Field-limited gate voltage of a Schottky p-GaN gate: limits and scaling

At each line marked "Predict", write down an answer before reading on.

1. The model

The gate of a normally-off transistor is modelled as a one-dimensional stack: metal, p-GaN of thickness t, an AlGaN barrier, and a grounded GaN channel. The metal is at the voltage V_G > 0, and x runs from the metal (x = 0) into the p-GaN. The elementary charge is q, Boltzmann's constant is k and the temperature is T. The premises are these.

(a) The p-GaN has uniform permittivity ε and uniform acceptor density N_A. Its depletion layer has a sharp edge, fully ionised acceptors and no mobile carriers.

(b) The polarisation is uniform within each layer. The bound charge at the contact is counted with the charge of the metal, and the two faces of the AlGaN carry equal and opposite bound charges. There are no traps and there is no field below the channel.

(c) A sheet of holes lies at the p-GaN/AlGaN interface. It is an ideal conductor of zero thickness, at which the valence-band edge lies as far from the hole Fermi level as in neutral p-GaN.

(d) The gate voltage reverse-biases the Schottky contact by V_S > 0 and forward-biases the lower p-GaN/AlGaN/GaN junction by V_p. With V_bi the built-in voltage of the contact, the potential drop across the p-GaN is ψ = V_bi + V_S, so

V_G = V_p + ψ − V_bi.   (1)

(e) The field E_s in the p-GaN at the contact may not exceed E_m, and no other limit is imposed. V_p does not fall as E_s rises, and in formulas for the limit it means the value at E_s = E_m. Both V_p and V_bi are held fixed while other parameters vary, until Section 8 examines V_p.

The setting is a conservative limit for long lifetime, E_m = 1.5 MV/cm, at T = 300 K. The assumed model parameters are ε = 10 ε₀ (ε₀ is the vacuum permittivity), N_A = 2 × 10¹⁸ cm⁻³, t = 80 nm, V_bi = 1 V, V_p = 3 V, and a channel electron density n_s = 10¹³ cm⁻² at that V_p. All numerical results belong to this model.

2. What dimensions decide

Let ψ_m be the drop across the p-GaN when E_s = E_m.

Predict: if the thickness plays no part, which powers of E_m and N_A must appear in ψ_m?

The electrostatic problem links five quantities, ψ_m, E_m, t, ε and qN_A, built from three dimensions: voltage, length and charge. By Buckingham's theorem there are two independent dimensionless groups, and we may write

ψ_m = E_m t f(ν),   ν = qN_A t/(εE_m).   (2)

The group ν can be read in two ways:

ν = N_A/N_c = t/W,   with N_c = εE_m/(qt) and W = εE_m/(qN_A).

For t to cancel from (2), f must be proportional to 1/ν. Then ψ_m is proportional to εE_m²/(qN_A): quadratic in the field and inverse in the doping. The built-in voltage adds a third group, b = V_bi/(E_m t), and the largest reverse bias becomes

V_S,max = E_m t [f(ν) − b].

For the model, E_m t = 12 V, N_c = 1.04 × 10¹⁸ cm⁻³, W = 41.4 nm, ν = 1.93 and b = 0.0833.

3. The thick layer, ν ≥ 1

Predict: sketch the field against x. What numerical factor does its shape supply?

Gauss's law in the depleted layer reads dE/dx = −qN_A/ε, so at the limit

E(x) = E_m − qN_A x/ε.

The field peaks at the contact and reaches zero at x = W, which identifies W as the depletion width. The depletion layer stays inside the p-GaN when W ≤ t, that is, when ν ≥ 1. The drop is the area of a triangle, and we call this thick-layer value ψ_∞:

ψ_∞ = E_m W/2 = εE_m²/(2qN_A),   f(ν) = 1/(2ν).

Since ψ rises with E_s and V_p does not fall, the largest gate voltage is reached at E_s = E_m. Equation (1) gives

V_G,max = V_p + εE_m²/(2qN_A) − V_bi.   (3)

The model has ν > 1 and ψ_∞ = 3.11 V. Hence V_S,max = 2.11 V and V_G,max = 5.11 V.

Differentiating (3) gives the logarithmic sensitivities

∂ln V_G,max/∂ln N_A = −ψ_∞/V_G,max = −0.609,

∂ln V_G,max/∂ln E_m = 2ψ_∞/V_G,max = 1.22.

They differ from the powers −1 and 2 of Section 2 because of the offset V_p − V_bi. For V_p > V_bi, the offset equals ψ_∞ at the doping

N_x = εE_m²/[2q(V_p − V_bi)] = 3.11 × 10¹⁸ cm⁻³.

In terms of it, V_G,max = ψ_∞(1 + N_A/N_x) = (V_p − V_bi)(1 + N_x/N_A). Below N_x the depletion layer supplies the larger share, with relative correction N_A/N_x. Above N_x the offset does, with relative correction N_x/N_A.

4. Light doping, ν ≤ 1

Predict: equation (3) diverges as N_A → 0. Can the permitted gate voltage grow without bound?

At N_A = N_c the depletion edge reaches the AlGaN, which is called punch-through. For lighter doping the field at x = t is E_m(1 − ν), and the triangle becomes a trapezium:

ψ_m = E_m t − qN_A t²/(2ε),   f(ν) = 1 − ν/2,

V_G,max = V_p − V_bi + E_m t (1 − ν/2).   (4)

This step needs the hole sheet of premise (c) to survive. Let p_s be its density. Per unit area, the contact carries εE_m, the acceptors −qN_A t, the holes qp_s and the channel −qn_s, while the bound charges of the AlGaN cancel. Neutrality gives

p_s = n_s − (εE_m/q)(1 − ν).

The model has εE_m/q = 8.29 × 10¹² cm⁻², which is less than n_s, so p_s stays positive down to ν = 0.

As ν → 0 the p-GaN acts as a uniform dielectric, and the gate voltage approaches the ceiling V_p − V_bi + E_m t = 14 V. The correction is −νE_m t/2, with no higher terms.

Predict: does V_G,max have a kink at punch-through?

At ν = 1 both branches give f = 1/2 and df/dν = −1/2, so there is no kink. The second derivative jumps from 0 on the lightly doped side to 1 on the heavily doped side. The two expressions differ by

1/(2ν) − (1 − ν/2) = (1 − ν)²/(2ν).

Using (3) for ν < 1 therefore overstates the permitted voltage by E_m t (1 − ν)²/(2ν).

5. Heavy doping

Predict: equation (3) tends to V_p − V_bi as N_A → ∞. Is that limit within the premises?

It is not, because premise (d) requires ψ_m > V_bi. The thick-layer drop falls to V_bi at

N_0 = εE_m²/(2qV_bi) = 6.22 × 10¹⁸ cm⁻³.

Above N_0 the built-in field of the unbiased contact already exceeds E_m. Just below it, with δ = 1 − N_A/N_0,

V_S,max = V_bi (N_0/N_A − 1) = V_bi (δ + δ² + …),

so the permitted reverse bias vanishes linearly.

Equation (3) thus holds in the window N_c ≤ N_A < N_0. The ratio of its ends is N_0/N_c = 1/(2b), equal to 6 in the model. The window exists when b < 1/2, that is, when E_m t > 2V_bi. For 1/2 ≤ b < 1, equation (4) permits a reverse bias at ν < 2(1 − b). For b ≥ 1 no doping permits one, since f cannot exceed 1.

The acceptor density N_A is varied in the plot from light doping to just below N_0, and V_G,max is shown at fixed E_m = 1.5 MV/cm, t = 80 nm, V_p = 3 V and V_bi = 1 V. The branches (3) and (4) join without a kink at N_c = 1.04 × 10¹⁸ cm⁻³, where V_G,max = 8 V. At lighter doping the permitted voltage levels off towards the ceiling of 14 V, while equation (3), continued outside its range, grows without bound.

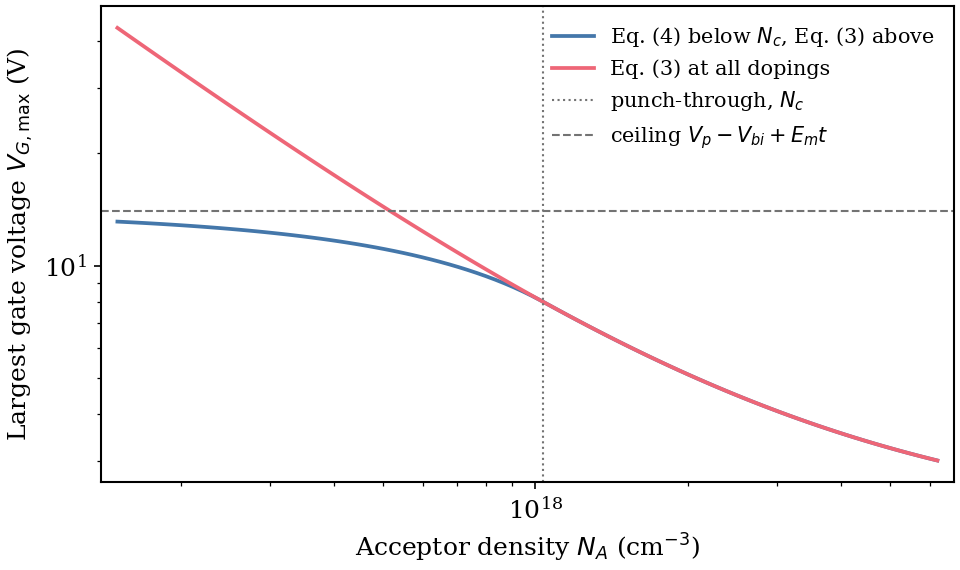

The following scan crosses both branches at the model thickness.

N_A (cm⁻³)      ν      depleted width (nm)      V_G,max (V)
2.00 × 10¹⁷      0.193      80.0      12.8
5.00 × 10¹⁷      0.483      80.0      11.1
1.04 × 10¹⁸      1      80.0      8
2.00 × 10¹⁸      1.93      41.4      5.11
5.00 × 10¹⁸      4.83      16.6      3.24

6. Thickness and field limit

Predict: at the model doping, what is gained by doubling t?

Nothing is gained, because t already exceeds W and (3) does not contain t. For t ≤ W, the trapezium gives

ψ_m = E_m t [1 − t/(2W)] = ψ_∞ [1 − (1 − t/W)²].

A thin layer holds a drop proportional to t, with relative correction −t/(2W), and the drop saturates quadratically at the crossover t = W. Setting ψ_m = V_bi gives the thickness below which no reverse bias is permitted:

t_min = W [1 − √(1 − V_bi/ψ_∞)] = 7.31 nm.

Predict: if E_m is halved for extra caution, does a quarter of the reverse bias remain?

At fixed N_A and t, two fields bound the range of (3). They are the built-in field E_0 and the punch-through field E_t:

E_0 = √(2qN_A V_bi/ε) = 0.851 MV/cm,

E_t = qN_A t/ε = 2.90 MV/cm.

Between them V_S,max = V_bi [(E_m/E_0)² − 1]. With η = E_m/E_0 − 1 this is V_bi (2η + η²), so the bias starts linearly at E_0. Above E_t, equation (4) gives ψ_m = E_m t [1 − E_t/(2E_m)], and the quadratic growth of the drop turns linear.

The given limit lies between E_0 and E_t, but half of it lies below E_0. Halving E_m leaves a quarter of the drop, 0.777 V, which is less than V_bi. No reverse bias is then permitted.

7. Temperature and the soft depletion edge

Now drop the sharp edge and take the p-GaN as semi-infinite. Let the holes obey Boltzmann statistics and a single acceptor level obey Fermi statistics, both with one flat hole Fermi level. Let a be the ionised fraction of acceptors in the neutral material.

Predict: does a soft edge raise or lower the drop that belongs to a given peak field?

Let y be the local potential, measured from the neutral region in units of kT/q. The hole density is aN_A exp(−y). The ionised fraction is 1/[1 + r exp(−y)], where r = (1 − a)/a makes the material neutral at y = 0. The space charge is −qN_A D(y), with

D(y) = 1/[1 + r exp(−y)] − a exp(−y).

Since E = −(kT/q) dy/dx, Gauss's law becomes εE dE = N_A kT D(y) dy. Integrating from the neutral region to the contact, where y = u = qψ/(kT), gives

g = ln[a exp(u) + 1 − a] − a[1 − exp(−u)],   (5)

with the new dimensionless group g = εE_s²/(2N_A kT).

For u ≪ 1, expansion of (5) gives g = Au²/2 − Bu³/6 + …, where A = a(2 − a) and B = a²(3 − 2a). Its inverse is

u = u₁ [1 + (B/A)u₁/6 + …],   u₁ = √(2g/A).

At small fields the drop is therefore linear in E_s.

For g ≫ 1, equation (5) becomes g = u + ln a − a + (r + a) exp(−u) + …, with the inverse

u = g + a − ln a − (1 − a + a²) exp(−g − a) + ….

The crossover into this regime is marked by g = 1, at the field E_T = √(2N_A kT/ε) = 0.137 MV/cm. At E_s = E_m the model has g = qψ_∞/(kT) = 120, so the large-field form applies. Its first term reproduces (3), and the next two raise V_G,max, at fixed V_p and V_bi, by

ΔV = (kT/q)(a − ln a).

For full ionisation, a = 1, this is kT/q = 25.9 mV. For an assumed a = 0.05 it is 78.7 mV, or 1.5 percent of V_G,max.

8. The voltage across the lower junction

In a steady state the same current density J passes through both junctions. Assume for the contact J = J_R [1 − exp(−qV_S/(kT))], where J_R is a rising function of E_s alone. Assume for the lower junction J = J_0 [exp(qV_p/(mkT)) − 1], with constant J_0 and an assumed ideality factor m = 2.

Predict: if the contact leaks ten times more at the same field, how does V_G,max move?

Solving the second law for V_p gives

V_p = (mkT/q) ln(1 + j),   j = J/J_0.

For j ≪ 1 the logarithm is j − j²/2 + …, and for j ≫ 1 it is ln j + 1/j + …, with the crossover at j = 1. The assumed V_p corresponds to ln(1 + j) = 58.0, in the logarithmic regime. Ten times the leakage then raises V_p, and with it V_G,max, by (mkT/q) ln 10 = 119 mV.

At fixed E_m, doping and thickness affect V_p through the factor 1 − exp(−qV_S/(kT)). For j ≫ 1 and V_S ≫ kT/q, this factor shifts V_p by −(mkT/q) exp(−qV_S/(kT)) to leading order. In the last row of the table, which has the smallest reverse bias, the shift has the magnitude 4.2 × 10⁻⁶ V. As V_S → 0, however, J and V_p both vanish, so treating V_p as constant requires V_S,max ≫ kT/q.

9. Running the argument backwards

Predict: with the model thickness, what is the largest doping that permits a gate voltage of 6 V, of 10 V, and of 15 V?

Compute the required drop ψ = V_G − V_p + V_bi, and compare it with the punch-through value E_m t/2 and the ceiling E_m t. Use the sharp-edge model with fixed V_p.

For 6 V the drop is 4 V, below E_m t/2. Equation (3) applies and gives N_A = εE_m²/(2qψ) = 1.55 × 10¹⁸ cm⁻³.

For 10 V the drop is 8 V, between E_m t/2 and E_m t. Equation (4) applies and gives N_A = 2N_c [1 − ψ/(E_m t)] = 6.91 × 10¹⁷ cm⁻³. Equation (3) would have given 7.77 × 10¹⁷ cm⁻³, for which the peak field ψ/t + qN_A t/(2ε) is 1.56 MV/cm, above the limit.

For 15 V the drop is 13 V, above E_m t, and no doping suffices. The p-GaN must then be thicker than ψ/E_m = 86.7 nm.